# Edge and vertex corrections to the energy and chemical potential of a small crystal

## Premises and conventions

1. A crystal of $N$ atoms with fixed atomic volume $\Omega$ is represented by a convex polyhedron of volume $V=N\Omega$. All areas and lengths refer to this polyhedron.
2. $E$ is the excess free energy at fixed temperature: the free energy of the crystal minus $N$ times the free energy per atom of the infinite crystal. For a static lattice at zero temperature it is the excess energy.
3. With facet areas $A_i$, edge lengths $l_j$ and vertices $k$,
$$E=\sum_i\gamma_iA_i+\sum_j\varepsilon_jl_j+\sum_kv_k ,$$
where the surface energies $\gamma_i>0$, line energies $\varepsilon_j$ and vertex energies $v_k$ do not depend on size.
4. The external pressure is zero and $N$ is treated as continuous. The chemical potential relative to the infinite crystal is $\Delta\mu=dE/dN$.

## Results

**R1. Fixed shape.** If the crystal grows without change of shape,
$$E=a_2N^{2/3}+a_1N^{1/3}+a_0,\qquad \Delta\mu=\tfrac23a_2N^{-1/3}+\tfrac13a_1N^{-2/3}.$$
Facets, edges and vertices supply $a_2$, $a_1$ and $a_0$ respectively. Vertices do not contribute to $\Delta\mu$.

**R2. Cube.** For a cube of side $s$ with equal facets, edges and vertices,
$$\Delta\mu=\Omega\left(\frac{4\gamma}{s}+\frac{4\varepsilon}{s^2}\right).$$
For $\varepsilon>0$ the two terms are equal at $s=\varepsilon/\gamma$.

**R3. Equilibrium shape.** Let the allowed shapes be square prisms of base edge $a$ and height $c$. The two bases have surface energy $\gamma_b$ and the four sides $\gamma_s$. The eight base edges have line energy $\varepsilon_b\ge0$ and the four upright edges $\varepsilon_s\ge0$. At fixed volume the energy is least for
$$\frac ca=\frac{\gamma_b+2\varepsilon_b/a}{\gamma_s+2\varepsilon_s/a},\qquad \Delta\mu=\Omega\left(\frac{4\gamma_s}{a}+\frac{4\varepsilon_s}{a^2}\right).$$
The shape is independent of size if and only if $\varepsilon_b/\gamma_b=\varepsilon_s/\gamma_s$. Otherwise the scale invariance of the Wulff shape is lost gradually, without a threshold size.

**R4. Truncated octahedra of an fcc lattice.** Let all edges of a truncated octahedron carry $n\ge2$ atoms, and let an atom with $Z$ nearest neighbours have excess energy $e_Z$, with $e_{12}=0$. Put $t=(N/16)^{1/3}$. Then
$$N=16n^3-33n^2+24n-6,\qquad E=St^2+C_1t+C_0+O(1/t),$$
$$S=6e_8+24e_9,\qquad C_1=36e_7-\tfrac{63}{4}e_8-39e_9,$$
$$\Delta\mu=\frac{S}{24\,t}+\frac{C_1}{48\,t^2}+O(t^{-4}).$$
The constant $C_0$ is given in the proof.

## Proof of R1

At fixed shape the ratios $\alpha_i=A_i/V^{2/3}$ and $\beta_j=l_j/V^{1/3}$ are constants. Inserting $V=N\Omega$ into premise 3 gives
$$a_2=\Omega^{2/3}\sum_i\gamma_i\alpha_i,\qquad a_1=\Omega^{1/3}\sum_j\varepsilon_j\beta_j,\qquad a_0=\sum_kv_k .$$
Differentiation with respect to $N$ gives $\Delta\mu$, and the constant $a_0$ drops out. The ratio of edge term to surface term is $a_1/(a_2N^{1/3})$ in the energy and half of that in $\Delta\mu$.

## Proof of R2

A cube has 6 facets, 12 edges and 8 vertices, so
$$E=6\gamma s^2+12\varepsilon s+8v,\qquad N=\frac{s^3}{\Omega}.$$
Hence
$$\Delta\mu=\frac{dE/ds}{dN/ds}=\Omega\,\frac{12\gamma s+12\varepsilon}{3s^2},$$
which is the stated result.

The value of $\varepsilon$ belongs to the convention $V=N\Omega$. If the same energy is written with a displaced boundary, $s'=s+\delta$, then substituting $s=s'-\delta$ gives
$$E=6\gamma s'^2+12(\varepsilon-\gamma\delta)s'+8\left(v+\tfrac34\gamma\delta^2-\tfrac32\varepsilon\delta\right).$$
An increase of the side by $\delta$, that is, an outward shift of each facet by $\delta/2$, therefore changes the line energy by $-\gamma\delta$. The function $E(N)$ is unchanged, and so are $a_2$, $a_1$ and $a_0$.

## Proof of R3

The energy of the prism is
$$E=2\gamma_ba^2+4\gamma_sac+8\varepsilon_ba+4\varepsilon_sc+\sum_kv_k .$$
With $c=V/a^2$ it becomes a function of $a$ and $V$:
$$F(a,V)=2\gamma_ba^2+\frac{4\gamma_sV}{a}+8\varepsilon_ba+\frac{4\varepsilon_sV}{a^2}+\sum_kv_k .$$
Its derivatives at fixed $V$ are
$$\frac{\partial F}{\partial a}=4\gamma_ba-\frac{4\gamma_sV}{a^2}+8\varepsilon_b-\frac{8\varepsilon_sV}{a^3},\qquad
\frac{\partial^2F}{\partial a^2}=4\gamma_b+\frac{8\gamma_sV}{a^3}+\frac{24\varepsilon_sV}{a^4}>0 .$$
$F$ is convex in $a$ and grows without bound for $a\to0$ and $a\to\infty$, so it has one stationary point, the minimum. Setting the first derivative to zero, restoring $V=a^2c$ and dividing by 4 gives
$$\gamma_ba+2\varepsilon_b=c\left(\gamma_s+\frac{2\varepsilon_s}{a}\right),$$
which is the stated ratio $c/a$.

Along the minimum, $a$ is a differentiable function of $V$, because the second derivative is not zero. Then
$$\frac{dE}{dV}=\frac{\partial F}{\partial V}+\frac{\partial F}{\partial a}\frac{da}{dV}=\frac{\partial F}{\partial V}=\frac{4\gamma_s}{a}+\frac{4\varepsilon_s}{a^2}.$$
Multiplication by $dV/dN=\Omega$ gives $\Delta\mu$.

For the dependence on size, put $u=1/a$. Then
$$\frac{d(c/a)}{du}=\frac{2(\varepsilon_b\gamma_s-\varepsilon_s\gamma_b)}{(\gamma_s+2\varepsilon_su)^2}.$$
This vanishes if and only if $\varepsilon_b/\gamma_b=\varepsilon_s/\gamma_s$. For large $a$, expansion to first order in $u$ gives
$$\frac ca=\frac{\gamma_b}{\gamma_s}\left[1+\frac2a\left(\frac{\varepsilon_b}{\gamma_b}-\frac{\varepsilon_s}{\gamma_s}\right)+O(a^{-2})\right].$$
The limit $\gamma_b/\gamma_s$ is the Wulff ratio, since the facets lie at distances $c/2$ and $a/2$ from the centre. In the symmetric case $\gamma_b=\gamma_s$, $\varepsilon_b=\varepsilon_s$ the prism is a cube at every size. What edges change there is the product $s\,\Delta\mu$, which equals $4\Omega(\gamma+\varepsilon/s)$ and is no longer constant.

Only the curve for $\rho=1$ is flat; the others approach the Wulff value 1 gradually as the prism grows, from above for $\rho>1$ and from below for $\rho<1$. Plotted is the equilibrium ratio $c/a$ divided by its Wulff limit $\gamma_b/\gamma_s$, against the base edge in units of $\varepsilon_s/\gamma_s$ for $\varepsilon_s>0$. Each curve has a fixed value of $\rho=(\varepsilon_b/\gamma_b)/(\varepsilon_s/\gamma_s)$.

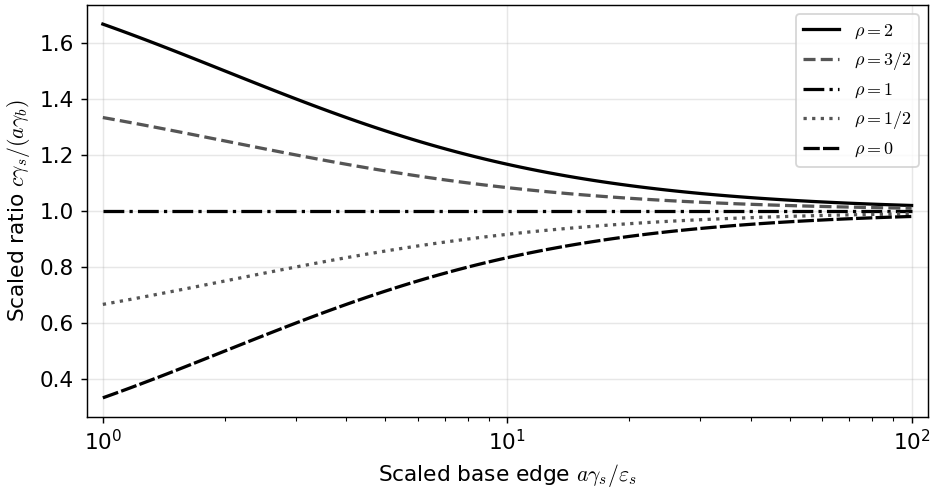

## Proof of R4

**Lattice description.** Let $d$ be the nearest-neighbour distance and $q=n-1$. The atoms sit at $(d/\sqrt2)(x,y,z)$ with integers $x,y,z$ for which $x+y+z$ has the parity of $q$. The crystal contains the sites with
$$|x|+|y|+|z|\le3q,\qquad |x|,|y|,|z|\le2q .$$
The first condition gives 8 hexagonal $\{111\}$ facets, the second 6 square $\{100\}$ facets. The vertices are the 24 sites of type $(\pm2q,\pm q,0)$. Each of the 36 edges has length $qd$ and carries $n$ atoms.

**Number of atoms.** Without the second condition, the layer $|z|=3q-k$ is a square of $(k+1)^2$ sites. The second condition removes $q$ layers from each of six tips. The tips do not overlap, because two coordinates above $2q$ in magnitude would violate the first condition. Hence
$$N=(3n-2)^2+2\sum_{k=1}^{3n-3}k^2-6\sum_{k=1}^{n-1}k^2=16n^3-33n^2+24n-6 .$$

**Coordination.** The neighbour steps are the 12 vectors of type $(\pm1,\pm1,0)$. A step changes $x$ by at most 1 and $x+y+z$ by 0 or $\pm2$. The latter sum has the parity of $3q$. A site can therefore lose neighbours only through facets on which it lies.

- On the hexagon $x+y+z=3q$ the steps $(1,1,0)$, $(1,0,1)$, $(0,1,1)$ lead outside: $Z=9$.
- On the square $x=2q$ the steps $(1,\pm1,0)$, $(1,0,\pm1)$ lead outside: $Z=8$.
- On an edge between two hexagons, $3+3$ steps are lost with one in common: $Z=7$.
- On an edge between a square and a hexagon, $4+3$ steps are lost with two in common: $Z=7$.
- At a vertex, the two hexagons remove 5 steps and the square 4, with three in common: $Z=6$.

**Energy.** A square facet has $(n-2)^2$ inner sites. A hexagonal facet is a triangle of $(3n-2)(3n-1)/2$ sites without three corner triangles of $n(n-1)/2$ sites, hence has $3n^2-3n+1$ sites. Its rim holds $6(n-1)$ of them, which leaves $3n^2-9n+7$ inner sites. Summing over all classes,
$$E=24e_6+36(n-2)e_7+6(n-2)^2e_8+8(3n^2-9n+7)e_9=Sn^2+Pn+Q,$$
$$P=36e_7-24e_8-72e_9,\qquad Q=24e_6-72e_7+24e_8+56e_9 .$$

**From $n$ to $N$.** The count of atoms reads
$$t^3=n^3-\tfrac{33}{16}n^2+\tfrac32n-\tfrac38 .$$
By the implicit function theorem $n/t$ is analytic in $1/t$ near $1/t=0$, where it equals 1. So $n=t+p+r/t+O(t^{-2})$. Comparing the coefficients of $t^2$ and $t$ gives
$$3p=\tfrac{33}{16},\qquad 3p^2+3r-6p^2+\tfrac32=0,$$
that is, $p=\tfrac{11}{16}$ and $r=p^2-\tfrac12$. Then $n^2=t^2+2pt+(3p^2-1)+O(1/t)$, and
$$C_1=\tfrac{11}{8}S+P=36e_7-\tfrac{63}{4}e_8-39e_9,\qquad C_0=(3p^2-1)S+pP+Q .$$
Since $dt/dN=1/(48t^2)$, differentiation gives the stated $\Delta\mu$.

**Meaning of the coefficients.** A regular truncated octahedron of edge $L$ is an octahedron of edge $3L$ without six square pyramids of edge $L$, so
$$V=9\sqrt2L^3-\sqrt2L^3=8\sqrt2L^3 .$$
With $\Omega=d^3/\sqrt2$ and $V=N\Omega$ this gives $L=td$. The area per surface atom is $d^2$ on $\{100\}$ and $\tfrac{\sqrt3}{2}d^2$ on $\{111\}$, so $\gamma_{100}=e_8/d^2$ and $\gamma_{111}=2e_9/(\sqrt3d^2)$. The facet areas add up to $6L^2$ and $12\sqrt3L^2$, and their energy is $St^2$. The total edge length is $36L$, which defines the mean line energy of this sequence,
$$\bar\varepsilon=\frac{C_1}{36d}=\frac1d\left(e_7-\tfrac7{16}e_8-\tfrac{13}{12}e_9\right).$$
If the energy is a sum of equal bonds $J$, then $e_Z=(12-Z)J/2$ and the bracket vanishes. In this sequence a mean edge energy thus requires a departure from equal, additive bonds.

## Illustration: gold truncated octahedra of 201 and 586 atoms

The clusters are the members $n=3$ and $n=4$ of the sequence. They are represented by a static, unrelaxed fcc model at zero temperature with the assumed site energy
$$e_Z=E_0\left(1-\sqrt{Z/12}\right).$$
The energy scale $E_0$ = 4 eV and the nearest-neighbour distance $d$ = 0.29 nm are assumed as well. All results below are those of the model.

The surface energies are $\gamma_{111}$ = 1.18 J/m² and $\gamma_{100}$ = 1.40 J/m². The coefficients are $S$ = 17.3 eV, $C_1$ = 1.56 eV and $C_0$ = −0.326 eV, and the mean line energy is $\bar\varepsilon$ = 0.149 eV/nm.

| Quantity | $n=3$ | $n=4$ |
|---|---|---|
| $N$ | 201 | 586 |
| $L=td$ (nm) | 0.674 | 0.963 |
| Surface term $St^2$ (eV) | 93.30 | 190.42 |
| Edge term $C_1t$ (eV) | 3.62 | 5.17 |
| Vertex term $C_0$ (eV) | -0.33 | -0.33 |
| Sum of the three terms (eV) | 96.60 | 195.26 |
| Site count $Sn^2+Pn+Q$ (eV) | 96.55 | 195.23 |
| Surface part of $\Delta\mu$ (meV) | 309.5 | 216.6 |
| Edge part of $\Delta\mu$ (meV) | 6.0 | 2.9 |

The two parts of $\Delta\mu$ would be equal at $L=C_1d/(2S)$ = 0.0131 nm. This is shorter than $d$, so the surface part is the larger one at both sizes.

The mean chemical potential between the two clusters tests the expansion without treating $N$ as continuous. From the site counts it is
$$\overline{\Delta\mu}=\frac{E(n=4)-E(n=3)}{N(n=4)-N(n=3)},$$
which gives 256.3 meV per atom. The expansion gives the same quantity as the difference of its terms divided by the difference in $N$. The surface term supplies 252.2 meV, the edge term 4.0 meV, and the vertex term cancels. Their sum is 256.3 meV per atom.